PREDEPOSITION THROUGH A SURFACE-EXCHANGE BARRIER
Margin comments on limits and scaling

The result. Hydrogen enters a silicon half-space x > 0, initially free of it, through a partly blocking film that stores none. D, k and Ceq are constant, and nothing traps the hydrogen. The inward flux at x = 0 is k(Ceq − C(0,t)). With h = k/D, s = √(Dt), u = x/(2s), z = hs and w(y) = exp(y²) erfc(y),

C = Ceq [erfc(u) − exp(hx + h²s²) erfc(u + z)]
Q = (Ceq/h) [w(z) − 1 + 2z/√π]

where Q is the dose per area.

[1] "The boundary condition holds." Call the second term in the bracket B. Differentiation gives ∂C/∂x = −hCeq B, since the Gaussians cancel. The inward flux at x = 0 is thus kCeq B(0,t), and B(0,t) = 1 − C(0,t)/Ceq = w(z).

[2] "The dose follows." Integrate kCeq w over time. With y = h√(Dt′), Q = (Ceq/h) ∫₀ᶻ 2y w(y) dy. Since w′ = 2yw − 2/√π, the integral is the bracket in Q.

[3] "One number sets the regime." D and k form one length, D/k, and one time, D/k². Hence C/Ceq depends on u and z, and hQ/Ceq on z = k√(t/D) alone. Small k, small t and large D all mean small z; their opposites mean large z. Ceq merely scales C and Q.

[4] "Short times." From w(0) = 1 and the equation for w′, w = 1 − 2z/√π + z² − 4z³/(3√π) + …, so

Q = kCeq t [1 − 4z/(3√π) + …].

D enters first through the correction. Because exp(hx + h²s²) erfc(u + z) = exp(−u²) w(u + z), expansion in z gives the profile

C/Ceq = 2z [exp(−u²)/√π − u erfc(u)] − z² [(1 + 2u²) erfc(u) − 2u exp(−u²)/√π] + …

[5] "Long times." Write w(z) = (2/√π) ∫₀^∞ exp(−p² − 2zp) dp and expand exp(−p²): w = 1/(√π z) − …. Then

Q = 2Ceq s/√π − Ceq/h + Ceq/(√π h² s) − …

At fixed u, C/Ceq = erfc(u) − exp(−u²)/(√π z) + …. To this order it is erfc[(x + 1/h)/(2s)]: the film acts as an extra silicon thickness D/k.

[6] "Late is not late at every depth." For u ≫ 1, w(y) ≈ 1/(√π y) gives C/[Ceq erfc(u)] ≈ z/(u + z). At x = 2kt, where u = z, the film still halves C. The barrier-free profile therefore needs z ≫ 1 and z ≫ u.

[7] "Where is the crossover?" The leading dose laws meet at z = 2/√π, or t = 4D/(πk²). There Q is 0.525 of their common value. Do not intersect kCeq t with the two-term late law: z² − 2z/√π + 1 = (z − 1/√π)² + 1 − 1/π is positive, so they never meet. The surface reaches Ceq/2 at z = 0.769.

[8] "Numbers." For a model film on silicon, assume D = 10⁻¹⁰ cm²/s, k = 10⁻⁶ cm/s and Ceq = 10¹⁷ cm⁻³. Then D/k = 1 µm, and the dose laws meet at 127 s.

t = 1 s, z = 0.100: Q = 9.29 × 10¹⁰ cm⁻²; short-time law with correction, 9.25 × 10¹⁰ cm⁻².
t = 100 s, z = 1: Q = 5.56 × 10¹² cm⁻²; kCeq t = 1.00 × 10¹³ cm⁻².
t = 10000 s, z = 10: Q = 1.03 × 10¹⁴ cm⁻²; two-term late law, 1.03 × 10¹⁴ cm⁻².

Q is a fraction 0.1 below kCeq t at 2.13 s, and the same fraction below 2Ceq s/√π at 6830 s. Between these times, use the full Q.

The full Q is compared with each leading dose law, kCeq t and 2Ceq s/√π, as a ratio against time, with D = 10⁻¹⁰ cm²/s and k = 10⁻⁶ cm/s held fixed. The first ratio falls away from 1 while the second rises towards it, and they cross at 127 s, where Q is only 0.525 of either law. The horizontal line lies a fraction 0.1 below 1; between its crossings with the two curves, neither law is that accurate.

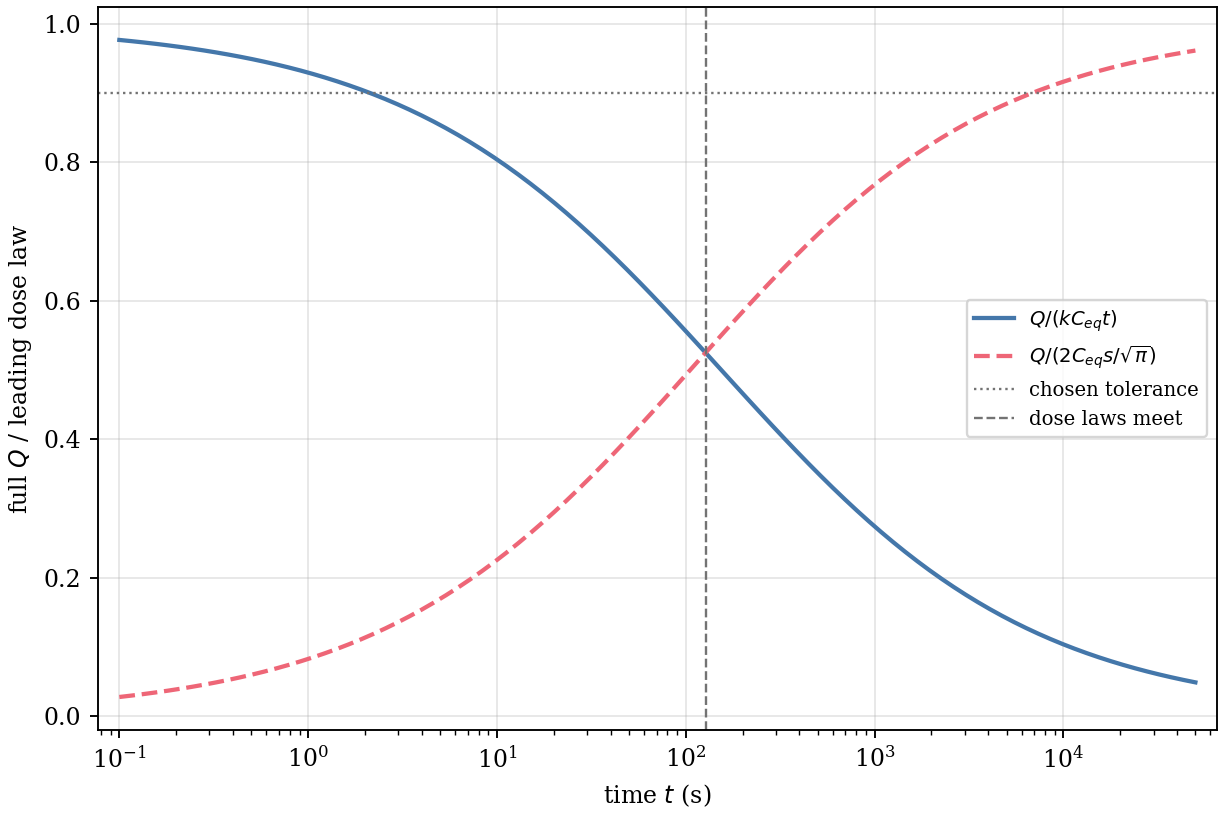

